\section*{Temperature coefficient of pure-water conductivity}

For pure liquid water at constant pressure, the relative change of conductivity $\kappa$ per kelvin is
\begin{equation}
\beta_w\equiv\frac{d\ln\kappa}{dT}
=\frac{\Delta H_w}{2RT^2}+\frac{d\ln(\lambda_{\rm H}+\lambda_{\rm OH})}{dT}-\alpha .
\label{main}
\end{equation}
Here $\Delta H_w$ is the standard molar enthalpy of the ionisation of water, $\lambda_{\rm H}$ and $\lambda_{\rm OH}$ are the molar conductivities of the two ions, and $\alpha$ is the thermal expansion coefficient of the liquid. The first term counts the ions that heating creates, the second their faster migration, the third the dilution by expansion.

\section{Premises and conventions}

\begin{enumerate}
\item The liquid is one uniform phase at pressure $p$ and absolute temperature $T$. Its ions come from
\begin{equation}
{\rm H_2O}\rightleftharpoons{\rm H^+}+{\rm OH^-},
\label{reaction}
\end{equation}
where ${\rm H^+}$ stands for the hydrated proton in all its forms. Dissolved acids, bases and salts are absent until they are named.
\item Reaction (\ref{reaction}) is at equilibrium at each temperature considered.
\item The solution is ideally dilute. The solvent mass, the density $\rho$ and the chemical potential of water are those of the pure liquid.
\item The liquid is electrically neutral.
\item Each ion migrates independently, with a mobility that depends on $T$ and $p$ and not on the ion concentrations.
\end{enumerate}

Conventions:
\begin{itemize}
\item Molality $m_i$ is amount of ion per mass of water; concentration $c_i$ is amount per volume. The standard molality is $m^\circ=1$ mol/kg.
\item All derivatives $d/dT$ are taken at constant $p$.
\item The logarithm of a quantity with a unit means the logarithm of its ratio to a fixed unit. The choice of unit drops out of the derivative.
\item Resistivity is $r=1/\kappa$. Hence $d\ln r/dT=-d\ln\kappa/dT$.
\item $\Delta H_w$ refers to one mole of reaction (\ref{reaction}), read from left to right, on the molality scale.
\end{itemize}

\section{Equilibrium condition}

Let the reaction advance by $d\xi$. Then $dn_{\rm H}=dn_{\rm OH}=d\xi$ and $dn_w=-d\xi$. At constant $T$ and $p$ the Gibbs energy changes by
\begin{equation}
dG=(\tilde\mu_{\rm H}+\tilde\mu_{\rm OH}-\mu_w)\,d\xi ,
\end{equation}
with electrochemical potentials $\tilde\mu_i=\mu_i+z_iF\phi$. Both ions are in the same phase and feel the same potential $\phi$. Their charge numbers are $+1$ and $-1$, so the terms $+F\phi$ and $-F\phi$ cancel. At equilibrium $G$ is stationary against $\xi$, which gives
\begin{equation}
\mu_{\rm H}+\mu_{\rm OH}-\mu_w=0 .
\label{equil}
\end{equation}

Premise 3 supplies the chemical potentials:
\begin{equation}
\mu_i=\mu_i^\circ(T,p)+RT\ln\frac{m_i}{m^\circ},\qquad
\mu_w=\mu_w^*(T,p).
\label{mu}
\end{equation}
Define the standard reaction Gibbs energy and the ionic product by
\begin{equation}
\Delta G_w=\mu_{\rm H}^\circ+\mu_{\rm OH}^\circ-\mu_w^*,\qquad
K_w=\frac{m_{\rm H}m_{\rm OH}}{(m^\circ)^2}.
\label{defs}
\end{equation}
Inserting (\ref{mu}) in (\ref{equil}) gives $\Delta G_w+RT\ln K_w=0$, so
\begin{equation}
\ln K_w=-\frac{\Delta G_w}{RT}.
\label{lnK}
\end{equation}
The right side depends on $T$ and $p$. At fixed pressure $K_w$ is therefore a function of temperature.

\section{Temperature dependence of the ionic product}

The standard quantities obey
\begin{equation}
\Delta G_w=\Delta H_w-T\Delta S_w,\qquad
\frac{d\Delta G_w}{dT}=-\Delta S_w .
\end{equation}
The first relation defines $\Delta H_w$; the second follows from $(\partial\mu/\partial T)_p=-S$, applied to each standard potential. The quotient rule gives
\begin{equation}
\frac{d}{dT}\left(\frac{\Delta G_w}{T}\right)
=-\frac{\Delta S_w}{T}-\frac{\Delta G_w}{T^2}
=-\frac{T\Delta S_w+\Delta G_w}{T^2}
=-\frac{\Delta H_w}{T^2}.
\end{equation}
Division by $-R$ and use of (\ref{lnK}) yield the van 't Hoff equation:
\begin{equation}
\frac{d\ln K_w}{dT}=\frac{\Delta H_w}{RT^2}.
\label{vanthoff}
\end{equation}
No constancy of $\Delta H_w$ was assumed. The value to insert is the one at the temperature where the slope is wanted.

The standard enthalpy is also the enthalpy of reaction in the actual dilute solution. The partial molar enthalpy of an ion follows from its chemical potential at fixed molality:
\begin{equation}
H_i=-T^2\frac{\partial}{\partial T}\left(\frac{\mu_i}{T}\right)
=-T^2\frac{d}{dT}\left(\frac{\mu_i^\circ}{T}\right)=H_i^\circ .
\label{partial}
\end{equation}
The term $R\ln(m_i/m^\circ)$ in $\mu_i/T$ does not depend on $T$ at fixed $m_i$ and drops out. Under premise 3, $\Delta H_w$ is thus the heat absorbed per mole of water ionised at constant $T$ and $p$.

\section{Charge balance and the factor one half}

In pure water, neutrality requires $m_{\rm H}=m_{\rm OH}=m$. The definition of $K_w$ becomes $K_w=(m/m^\circ)^2$. Molality is positive, so
\begin{equation}
m=m^\circ\sqrt{K_w},\qquad
\frac{d\ln m}{dT}=\frac12\frac{d\ln K_w}{dT}=\frac{\Delta H_w}{2RT^2}.
\label{half}
\end{equation}

The factor one half belongs to equal ion populations. To see this, add a fully dissociated monoprotic acid at fixed molality $a$, whose anion takes part in no reaction. Neutrality now reads
\begin{equation}
m_{\rm H}=m_{\rm OH}+a .
\end{equation}
Since $a$ is fixed, both molalities have the same derivative, $dm_{\rm H}/dT=dm_{\rm OH}/dT$. Differentiate the product $m_{\rm H}m_{\rm OH}=K_w(m^\circ)^2$:
\begin{equation}
(m_{\rm H}+m_{\rm OH})\frac{dm_{\rm H}}{dT}
=m_{\rm H}m_{\rm OH}\frac{d\ln K_w}{dT}.
\end{equation}
Division by $m_{\rm H}(m_{\rm H}+m_{\rm OH})$ gives
\begin{equation}
\frac{d\ln m_{\rm H}}{dT}
=\frac{m_{\rm OH}}{m_{\rm H}+m_{\rm OH}}\,
\frac{\Delta H_w}{RT^2}.
\label{acid}
\end{equation}
For $a=0$ the fraction is one half and (\ref{half}) returns. For $a>0$ it is smaller than one half, because $m_{\rm H}>m_{\rm OH}$. The acid supplies protons whose number does not grow on heating, and it suppresses the ionisation of water. The remaining derivation returns to $a=0$.

\section{From molality to concentration}

Conduction depends on the number of ions per volume. By premise 3, one volume unit of liquid contains the mass $\rho$ of water, so
\begin{equation}
c=\rho m=\rho m^\circ\sqrt{K_w}.
\label{conc}
\end{equation}
The expansion coefficient is defined by
\begin{equation}
\alpha=-\frac{1}{\rho}\frac{d\rho}{dT}.
\end{equation}
The logarithmic derivative of (\ref{conc}) is the sum of the derivatives of its factors:
\begin{equation}
\frac{d\ln c}{dT}=-\alpha+\frac{\Delta H_w}{2RT^2}.
\label{dlnc}
\end{equation}
A positive $\alpha$ lowers the concentration, since the same ions then occupy a larger volume.

The density term can be absorbed by another choice of ionic product. With a fixed standard concentration $c^\circ$, set
\begin{equation}
K_c=\frac{c_{\rm H}c_{\rm OH}}{(c^\circ)^2}
=K_w\left(\frac{\rho m^\circ}{c^\circ}\right)^2,\qquad
\frac{d\ln K_c}{dT}=\frac{\Delta H_w}{RT^2}-2\alpha .
\label{Kc}
\end{equation}
Half of this slope equals the right side of (\ref{dlnc}). A calculation that starts from tabulated $K_c(T)$ therefore needs no separate density term. One that starts from $K_w(T)$ on the molality scale, or from $\Delta H_w$ as defined here, must carry $-\alpha$. Using $K_c$ and subtracting $\alpha$ again would count the expansion twice.

\section{Conductivity}

In a field $E$ an ion of charge number $z_i$ drifts with velocity $v_i=(z_i/|z_i|)u_iE$, where $u_i>0$ is its mobility. The current density is
\begin{equation}
j=\sum_i z_iFc_iv_i
=\left(\sum_i|z_i|Fu_ic_i\right)E .
\end{equation}
Cations and anions drift in opposite directions, but both contributions to $j$ are positive because the charge reverses as well. The bracket is $\kappa$. With molar ionic conductivities $\lambda_i=|z_i|Fu_i$ and $c_{\rm H}=c_{\rm OH}=c$,
\begin{equation}
\kappa=c\,\Lambda,\qquad
\Lambda=\lambda_{\rm H}+\lambda_{\rm OH}.
\label{kappa}
\end{equation}
By premise 5, $\Lambda$ does not depend on $c$. At constant pressure its temperature derivative is an ordinary one, free of a hidden concentration term.

The derivative of $\ln\Lambda$ is a weighted mean of the ionic coefficients, not their sum. Let
\begin{equation}
t_i=\frac{\lambda_i}{\Lambda},\qquad
a_i=\frac{1}{\lambda_i}\frac{d\lambda_i}{dT},\qquad
t_{\rm H}+t_{\rm OH}=1 .
\end{equation}
Then
\begin{equation}
b\equiv\frac{d\ln\Lambda}{dT}
=\frac{1}{\Lambda}\left(\frac{d\lambda_{\rm H}}{dT}
+\frac{d\lambda_{\rm OH}}{dT}\right)
=t_{\rm H}a_{\rm H}+t_{\rm OH}a_{\rm OH}.
\label{b}
\end{equation}
The weights are the transport numbers: the fraction of the current carried by each ion.

Now take the logarithm of (\ref{kappa}), differentiate, and insert (\ref{dlnc}):
\begin{equation}
\beta_w=\frac{d\ln c}{dT}+\frac{d\ln\Lambda}{dT}
=\frac{\Delta H_w}{2RT^2}+b-\alpha .
\label{result}
\end{equation}
This is (\ref{main}). It holds under premises 1 to 5, at the temperature where all three terms are evaluated.

\section{Comparison with a dilute salt}

Add a salt MX at fixed molality $s$. It is fully dissociated into singly charged ions that do not react with water, H$^+$ or OH$^-$. Neutrality reads $m_{\rm H}+s=m_{\rm OH}+s$, so $m_{\rm H}=m_{\rm OH}$ still holds. Under premise 3 the salt leaves $K_w$ unchanged. The water ions contribute the same conductivity $\kappa_w=c\Lambda$ as before, and the salt contributes
\begin{equation}
\kappa_s=\rho s\Lambda_s,\qquad
\Lambda_s=\lambda_{\rm M}+\lambda_{\rm X}.
\end{equation}
With $s$ fixed,
\begin{equation}
\beta_s\equiv\frac{d\ln\kappa_s}{dT}=\frac{d\ln\Lambda_s}{dT}-\alpha .
\label{salt}
\end{equation}
No reaction enthalpy appears, because heating creates no salt ions. Subtraction from (\ref{result}) gives
\begin{equation}
\beta_w-\beta_s=\frac{\Delta H_w}{2RT^2}
+\frac{d}{dT}\ln\frac{\Lambda}{\Lambda_s}.
\label{difference}
\end{equation}
The density term cancels: expansion dilutes both kinds of ion alike.

The measured conductivity is $\kappa=\kappa_w+\kappa_s$. Let $w=\kappa_w/\kappa$ be the share of the water ions. Differentiation gives
\begin{equation}
\frac{d\ln\kappa}{dT}
=\frac{\kappa_w\beta_w+\kappa_s\beta_s}{\kappa}
=w\beta_w+(1-w)\beta_s .
\label{mix}
\end{equation}
For $s\to0$ the share $w$ tends to one and the coefficient is $\beta_w$. When the salt carries nearly all the current, $w$ tends to zero and the coefficient is $\beta_s$. The temperature coefficient thus moves linearly with $w$ between the two values.

\section{Finite temperature steps}

To relate resistivities at two temperatures, the slope must be integrated. Let $T_0$ be the reference temperature and $\delta=T-T_0$. Three further premises fix the model over the interval: $\Delta H_w$ is constant, $\alpha$ is constant, and each $\lambda_i$ is linear in $T$,
\begin{equation}
\lambda_i(T)=\lambda_i(T_0)\,(1+a_i\delta),
\end{equation}
with $a_i$ taken at $T_0$. Summing over both ions gives $\Lambda(T)=\Lambda(T_0)(1+b\delta)$, where $b$ is (\ref{b}) at $T_0$. The integral of the enthalpy term is
\begin{equation}
\int_{T_0}^{T}\frac{\Delta H_w}{2RT'^2}\,dT'
=\frac{\Delta H_w}{2R}\left(\frac1{T_0}-\frac1T\right).
\end{equation}
Adding the integrals of the other two terms and exponentiating gives the pure-water ratio
\begin{equation}
q_w\equiv\frac{\kappa_w(T)}{\kappa_w(T_0)}
=e^{-\alpha\delta}(1+b\delta)
\exp\left[\frac{\Delta H_w}{2R}
\left(\frac1{T_0}-\frac1T\right)\right].
\label{qw}
\end{equation}
For a salt whose two ions share the coefficient $a_s$ at $T_0$, the same steps without the enthalpy term give
\begin{equation}
q_s\equiv\frac{\kappa_s(T)}{\kappa_s(T_0)}
=e^{-\alpha\delta}(1+a_s\delta).
\label{qs}
\end{equation}

Temperature compensation converts a resistivity measured at $T$ to the value at $T_0$. Since $r(T)=r(T_0)/q$, the conversion is multiplication by $q$. For pure water the factor $q_w$ restores $r(T_0)$. If the salt factor is used instead, the indicated value is
\begin{equation}
r_{\rm ind}=r(T)\,q_s=r(T_0)\,\frac{q_s}{q_w}.
\label{rind}
\end{equation}
Its slope at the reference temperature is
\begin{equation}
\left.\frac{d\ln r_{\rm ind}}{dT}\right|_{T_0}
=\beta_s-\beta_w .
\label{slope}
\end{equation}
With $\beta_w>\beta_s$, pure water that warms appears to lose resistivity even after compensation.

\section{Illustration: resistivity probe in a polishing loop}

A probe sits in a polishing loop at 25~$^\circ$C, that is $T_0=$ 298.15~K. The loop water is modelled as pure water under the premises above. All material parameters of this model are assumed:
\begin{itemize}
\item $-\log_{10}K_w=$ 14 and $\Delta H_w=$ 56~kJ/mol;
\item $\rho=$ 1000~kg/m$^3$ and $\alpha=$ 0.025~\%/K;
\item $\lambda_{\rm H}=$ 350 and $\lambda_{\rm OH}=$ 200~S\,cm$^2$/mol;
\item $a_{\rm H}=$ 1.4 and $a_{\rm OH}=$ 1.8~\%/K;
\item $a_s=$ 2~\%/K for both ions of the comparison salt.
\end{itemize}

From (\ref{conc}) and (\ref{kappa}), $\kappa=$ 55~nS/cm, so $r(T_0)=$ 18.2~M$\Omega$\,cm. The proton carries the fraction $t_{\rm H}=$ 0.636 of the current. The contributions to the temperature coefficient are:

\begin{center}
\begin{tabular}{lr}
Term & \%/K \\
\hline
$\Delta H_w/(2RT_0^2)$ & 3.79 \\
$d\ln(\lambda_{\rm H}+\lambda_{\rm OH})/dT$ & 1.55 \\
$-\alpha$ & $-$0.025 \\
\hline
$\beta_w$, pure water & 5.31 \\
$\beta_s$, dilute salt & 1.98
\end{tabular}
\end{center}

In this model the enthalpy term is more than twice the migration term, and the density term is less than one hundredth of $\beta_w$. The coefficient of pure water is more than twice that of the salt.

Let the loop warm by $\delta=$ 2~K, with no change in purity. Equation (\ref{qw}) gives $q_w=$ 1.111, and the uncompensated resistivity falls to 16.4~M$\Omega$\,cm. Multiplication by $q_w$ restores 18.2~M$\Omega$\,cm. The salt factor is $q_s=$ 1.039; by (\ref{rind}) it yields 17.0~M$\Omega$\,cm. The indicated resistivity is then too low by 1.17~M$\Omega$\,cm, although no ionic impurity has entered the water.

The plot below shows the resistivity of the loop water against the temperature step $\delta$ from $T_0=$ 298.15~K, uncompensated and after multiplication by $q_s$ or $q_w$, with the purity and all material parameters of the model held fixed. The salt factor removes only part of the temperature dependence, so the indicated value is too low when the loop warms and too high when it cools. The pure-water factor gives the horizontal line at $r(T_0)$.

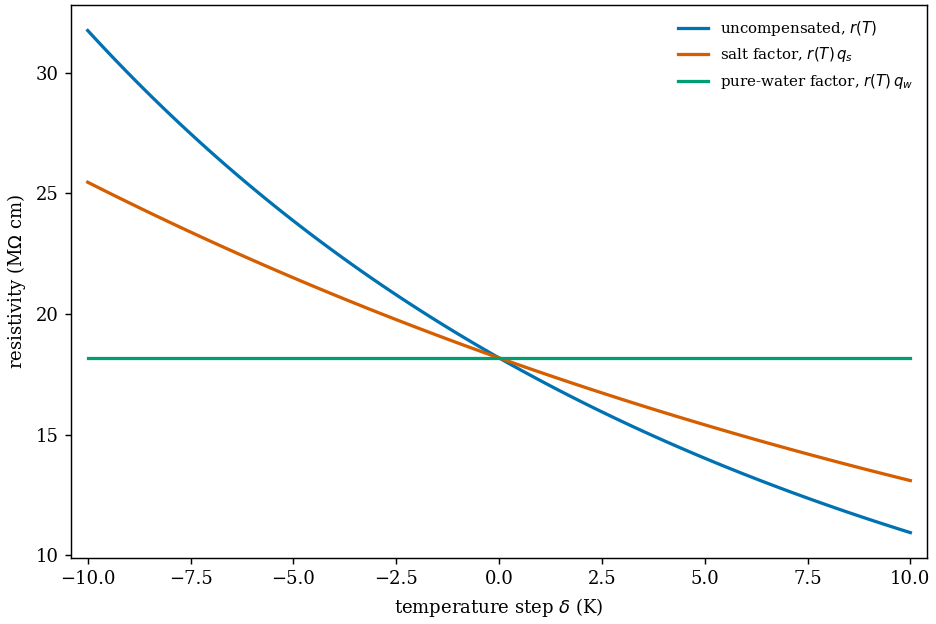

